# Germane in the Lindemann fall-off: response to pressure, carrier gas and temperature

## The question

Germane at a mole fraction $x$ = 0.01 is carried in H₂ at a total pressure $p$ = 20 Torr and a temperature $T$ = 750 K. In which direction, and by how much, does its gas-phase decomposition respond if we

1. double the pressure at fixed composition,
2. add germane or add hydrogen separately,
3. change to a carrier that is a poorer collision partner,
4. heat by 25 K at fixed total concentration,
5. heat by 25 K at fixed pressure,
6. lower the pressure to 2 Torr?

Each change starts from the same baseline. We predict its effect from the reaction order and the apparent activation energy, and then calculate it from the full rate law.

## Model and conventions

The gas is ideal and uniform. Concentrations are number densities, and the total concentration is $[\mathrm M]=p/k_BT$. Every molecule of the baseline mixture counts as an equally efficient collision partner. Energies are per mole, with $R=N_Ak_B$.

The model contains one irreversible reaction, $\mathrm{GeH_4\to GeH_2+H_2}$, and omits surfaces and further reactions of the products. With A for germane and A\* for an energised germane molecule, the Lindemann mechanism is

$$\mathrm{A+M}\ \underset{k_{-1}}{\overset{k_1}{\rightleftharpoons}}\ \mathrm{A^{*}+M},\qquad \mathrm{A^{*}}\xrightarrow{k_2}\text{products}.$$

We take $k_1[\mathrm M]\ll k_{-1}[\mathrm M]+k_2$, so that the energised molecules are a small part of the germane, and we treat them in steady state:

$$[\mathrm A^{*}]=\frac{k_1[\mathrm M][\mathrm A]}{k_{-1}[\mathrm M]+k_2}.$$

The number of decompositions per volume and time, at the stated composition, is $r=k_2[\mathrm A^{*}]=k[\mathrm A]=k\,x[\mathrm M]$. With $k_0=k_1$ and $k_\infty=k_1k_2/k_{-1}$, the first-order coefficient is

$$k=\frac{k_0[\mathrm M]\,k_\infty}{k_0[\mathrm M]+k_\infty}=k_\infty\frac{P_r}{1+P_r},\qquad P_r=\frac{k_0[\mathrm M]}{k_\infty}.\tag{1}$$

$P_r$ is the reduced pressure. For $P_r\to0$ the coefficient tends to $k_0[\mathrm M]$, and for $P_r\to\infty$ it tends to $k_\infty$. The fall-off is the range between these limits.

The activation energy of a quantity $y$ is defined as $RT^2\,d\ln y/dT$, with a statement of what is held fixed. We take the activation energies $E_0$ of $k_0$ and $E_\infty$ of $k_\infty$ to be constants.

## Order and activation energy

Equation (1) is a sum of reciprocals,

$$\frac1k=\frac1{k_0[\mathrm M]}+\frac1{k_\infty}.\tag{2}$$

The two terms make up the fractions

$$w=\frac{k}{k_0[\mathrm M]}=\frac1{1+P_r},\qquad 1-w=\frac{k}{k_\infty}$$

of the sum. Since $P_r=k_{-1}[\mathrm M]/k_2$, the weight $w$ is also the probability that an energised molecule decomposes before a collision de-energises it. Differentiating (2) and multiplying by $-k$ gives

$$d\ln k=w\,d\ln\!\big(k_0[\mathrm M]\big)+(1-w)\,d\ln k_\infty.\tag{3}$$

At fixed temperature, (3) makes $k$ of order $w$ in $[\mathrm M]$. At fixed $x$ the germane concentration adds one more power, so the order of the rate in total concentration is

$$n=\left(\frac{\partial\ln r}{\partial\ln[\mathrm M]}\right)_{T,x}=1+\frac1{1+P_r}.\tag{4}$$

At fixed $[\mathrm M]$, (3) gives the apparent activation energy

$$E_M=wE_0+(1-w)E_\infty=\frac{E_0+P_rE_\infty}{1+P_r}.\tag{5}$$

As $P_r$ rises from zero to infinity, $n$ falls from 2 to 1 and $E_M$ moves from $E_0$ to $E_\infty$.

## From slopes to finite changes

Let a change multiply $k_0[\mathrm M]$ by $a$, $k_\infty$ by $b$ and the germane concentration by $g$. Primes mark the new state, and $w$ and $n$ keep their baseline values. Integrating (3) with the weight held constant gives the **estimate**

$$\left(\frac{r'}{r}\right)_{\text{est}}=g\,a^{w}b^{1-w}.\tag{6}$$

Inserting the new coefficients into (2) gives the **calculated** response

$$\frac{k'}{k}=\left(\frac wa+\frac{1-w}{b}\right)^{-1},\qquad \frac{r'}{r}=g\,\frac{k'}{k},\qquad P_r'=\frac ab\,P_r.\tag{7}$$

Equation (6) contains the weighted geometric mean of $a$ and $b$, and (7) contains their weighted harmonic mean. Both means lie between $a$ and $b$. By the inequality of the means, the harmonic one is the smaller unless $a=b$. The estimate is therefore an upper bound on $r'/r$, whether the rate rises or falls.

## The baseline

Four parameters are assumed: $k_0$ = 1.0 × 10⁻¹⁸ cm³/s and $k_\infty$ = 1 s⁻¹ at the baseline temperature, $E_0$ = 180 kJ/mol and $E_\infty$ = 220 kJ/mol. All results below belong to this model of germane and are not measured properties of the gas.

| Quantity | Baseline value |
|---|---|
| Total concentration $[\mathrm M]$ | 2.58 × 10¹⁷ cm⁻³ |
| Reduced pressure $P_r$ | 0.258 |
| Weight $w$ | 0.795 |
| Coefficient $k$ | 0.205 s⁻¹ |
| Rate $r$ | 5.27 × 10¹⁴ cm⁻³ s⁻¹ |
| Order $n$ | 1.80 |
| Activation energy $E_M$ | 188.2 kJ/mol |

At this temperature $P_r$ reaches 1 at 77.7 Torr. The baseline lies on the low-pressure side of that point, where $w>1/2$ and most energised molecules go on to decompose.

The coefficient $k$, plotted against pressure on logarithmic axes at $T$ = 750 K, bends from the line $k_0[\mathrm M]$ towards the plateau $k_\infty$ and has half the value of either where the two cross, at $P_r=1$. The power law $k\propto p^w$ behind the estimate (6) is the tangent at the baseline pressure of 20 Torr, with slope $w$ = 0.795. It lies above the full curve on both sides, and the further the pressure moves from the baseline, the larger the factor by which it is too high.

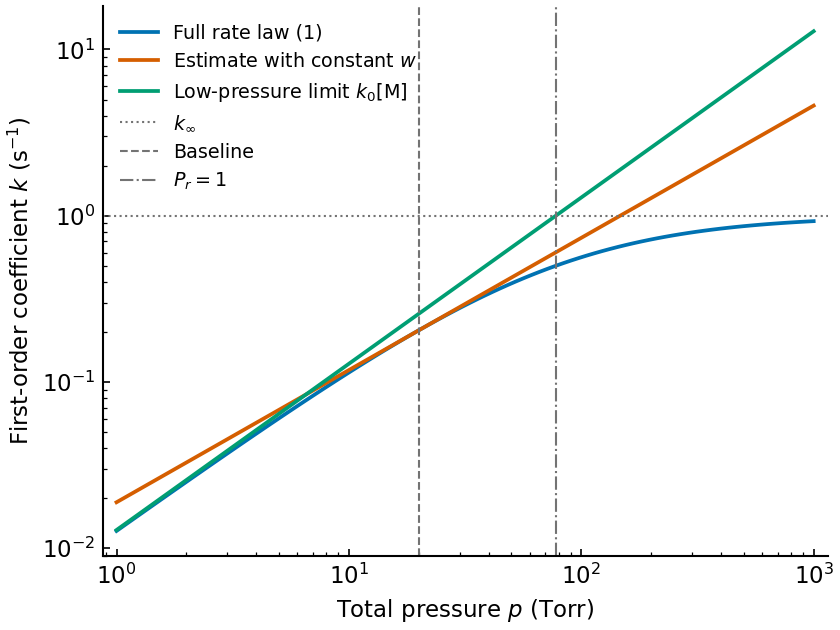

## Change 1: double the pressure at fixed composition

**Reasoning.** There are twice as many germane molecules per volume, and each is energised twice as often. De-energising collisions also become twice as frequent, which takes back part of the second gain. The rate must rise by a factor between 2 and 4. With $a=g=2$ and $b=1$, the estimate is $2^n$ = 3.47.

**Calculation.** Equation (7) gives

$$\frac{r'}{r}=\frac{4(1+P_r)}{1+2P_r},$$

which is 3.32. The estimate is too high because the order falls during the step, from 1.80 to 1.66. The mean order over the step, $\ln(r'/r)/\ln2$ = 1.73, lies between these two values.

## Change 2: add germane or add hydrogen

**Reasoning.** Doubling $x$ at fixed pressure leaves $[\mathrm M]$ unchanged, and with equal collision efficiencies it leaves $k$ unchanged too. The rate should double. Adding hydrogen at fixed germane partial pressure, until the total pressure has doubled, leaves the germane concentration unchanged and doubles the collision frequency. The rate should then rise by about $2^w$ = 1.74, although the mole fraction of germane is halved.

**Calculation.** For added germane, $a=b=1$ and $g=2$, so $r'/r=2$: the reaction is first order in germane at any $P_r$. For added hydrogen, $a=2$ and $b=g=1$, so $r'/r=2(1+P_r)/(1+2P_r)$ = 1.66. The product of the two factors is the result of change 1. The order $n$ thus combines a first-order dependence on the precursor with a fractional-order dependence on the collision partners.

## Change 3: use a poorer collision partner

Let a different carrier multiply the mixture's $k_1$ and $k_{-1}$ by the same temperature-independent factor, assumed to be $\eta$ = 0.5. Pressure, temperature and $x$ stay fixed.

**Reasoning.** The factor cancels in $k_\infty=k_1k_2/k_{-1}$ and remains in $k_0$. Molecules are energised less often, but each energised molecule has a better chance to decompose. The rate must fall by less than in proportion to $\eta$. With $a=\eta$ and $b=g=1$, the estimate is $\eta^w$ = 0.576.

**Calculation.** Equation (7) gives $r'/r=\eta(1+P_r)/(1+\eta P_r)$ = 0.557. The reduced pressure drops to 0.129, so the order rises to 1.89 and $E_M$ falls to 184.6 kJ/mol. Because $\eta$ enters (1) through the product $\eta[\mathrm M]$, dividing the total pressure by $\eta$ at fixed germane partial pressure restores the baseline rate.

## Change 4: heat at fixed total concentration

The gas is heated in a closed, rigid vessel to $T'$ = 775 K. Define $\delta=(1/T-1/T')/R$.

**Reasoning.** Both limiting coefficients grow, by $a=e^{E_0\delta}$ = 2.54 and $b=e^{E_\infty\delta}$ = 3.12, while $g=1$. The rate must rise by a factor between these two, nearer to $a$ because $w>1/2$. Equation (6) becomes the Arrhenius estimate $e^{E_M\delta}$ = 2.647. Since $E_\infty>E_0$, we have $b>a$, so heating should lower $P_r$ and raise the order.

**Calculation.** Equation (7) gives $r'/r$ = 2.638, within one percent of the estimate. The reduced pressure falls to 0.209, the order rises to 1.83, and $E_M$ falls to 186.9 kJ/mol. The graph of $\ln k$ against $1/T$ is therefore curved, although both limiting coefficients have constant activation energies.

## Change 5: heat at fixed pressure

**Reasoning.** The gas now expands, with $[\mathrm M]\propto1/T$ and hence $RT^2\,d\ln[\mathrm M]/dT=-RT$. This term enters $k$ with the order $w$ and enters $r$ with the order $n$. At fixed $p$ and $x$, the activation energies of $k$ and $r$ are

$$E_{k,p}=E_M-\frac{RT}{1+P_r},\qquad E_{r,p}=E_M-nRT.\tag{8}$$

At the baseline they are 183.2 and 177.0 kJ/mol. Both are positive and smaller than $E_M$, so the rate should rise, but by less than in change 4. The expansion multiplies the earlier estimate by $(T/T')^n$ = 0.943, which gives 2.496.

**Calculation.** Now $a=(T/T')e^{E_0\delta}$, $b=e^{E_\infty\delta}$ and $g=T/T'$. Equation (7) gives $k'/k$ = 2.568 and $r'/r$ = 2.485. The final rate is 5.8 percent below that in the closed vessel. An Arrhenius slope of the rate taken at fixed pressure and composition must be increased by $nRT$ = 11.2 kJ/mol before it is compared with (5).

## Change 6: lower the pressure

The pressure goes to 2 Torr at fixed $T$ and $x$, so that $a=g$ = 0.100 and $b=1$. Here we ask for the response of the activation energy as well as that of the rate.

**Reasoning.** The rate should fall to about $a^n$ = 0.0160 of its baseline value. For the activation energy, insert $1-w=k/k_\infty$ into (5):

$$E_M-E_0=(E_\infty-E_0)\,\frac{k}{k_\infty}.\tag{9}$$

At fixed temperature, the excess of $E_M$ over $E_0$ is proportional to $k$. Lowering the pressure must therefore lower $E_M$, and the drop cannot exceed the baseline excess of 8.19 kJ/mol. With $k'/k\approx a^w$, the estimated drop is 6.88 kJ/mol.

**Calculation.** Equation (7) gives $k'/k$ = 0.123 and $r'/r$ = 0.0123. At the new reduced pressure of 0.0258, the order is 1.97 and $E_M$ is 181.0 kJ/mol, a drop of 7.19 kJ/mol. The apparent activation energy has changed with no change in $E_0$ or $E_\infty$.

This shift is tied to the change of order on heating. From $dw=-w(1-w)\,d\ln P_r$, together with (4) and (5),

$$\left(\frac{\partial E_M}{\partial\ln[\mathrm M]}\right)_T=RT^2\left(\frac{\partial n}{\partial T}\right)_{[\mathrm M]}=(E_\infty-E_0)\,w(1-w).\tag{10}$$

The common value is 6.51 kJ/mol at the baseline. It is largest at $P_r=1$, where it equals $(E_\infty-E_0)/4$.

## The responses side by side

| Change | Estimated $r'/r$ | Calculated $r'/r$ | New $n$ | New $E_M$ (kJ/mol) |
|---|---|---|---|---|
| 1. Pressure doubled | 3.47 | 3.32 | 1.66 | 193.6 |
| 2. Germane added | 2 | 2 | 1.80 | 188.2 |
| 2. Hydrogen added | 1.74 | 1.66 | 1.66 | 193.6 |
| 3. Poorer collision partner | 0.576 | 0.557 | 1.89 | 184.6 |
| 4. Heated at fixed $[\mathrm M]$ | 2.65 | 2.64 | 1.83 | 186.9 |
| 5. Heated at fixed $p$ | 2.50 | 2.48 | 1.83 | 186.7 |
| 6. Pressure lowered | 0.0160 | 0.0123 | 1.97 | 181.0 |

The quotient of (6) and (7) depends on the change through $a/b=P_r'/P_r$. It is largest for change 6, which moves $\ln P_r$ furthest and where the estimate is 31 percent too high.

The directions of the rate changes in cases 1, 2, 3 and 6 follow from (7) for any finite positive $P_r$. In case 4 the rate rises whenever $E_0$ and $E_\infty$ are both positive. In case 5 it rises whenever both exceed $2RT$ throughout the step, because $n<2$ in (8). The directions of the shifts in $E_M$ with pressure and carrier, and of the shift in $n$ on heating at fixed $[\mathrm M]$, rest on the assumption $E_\infty>E_0$; by (10) they reverse if that inequality is reversed.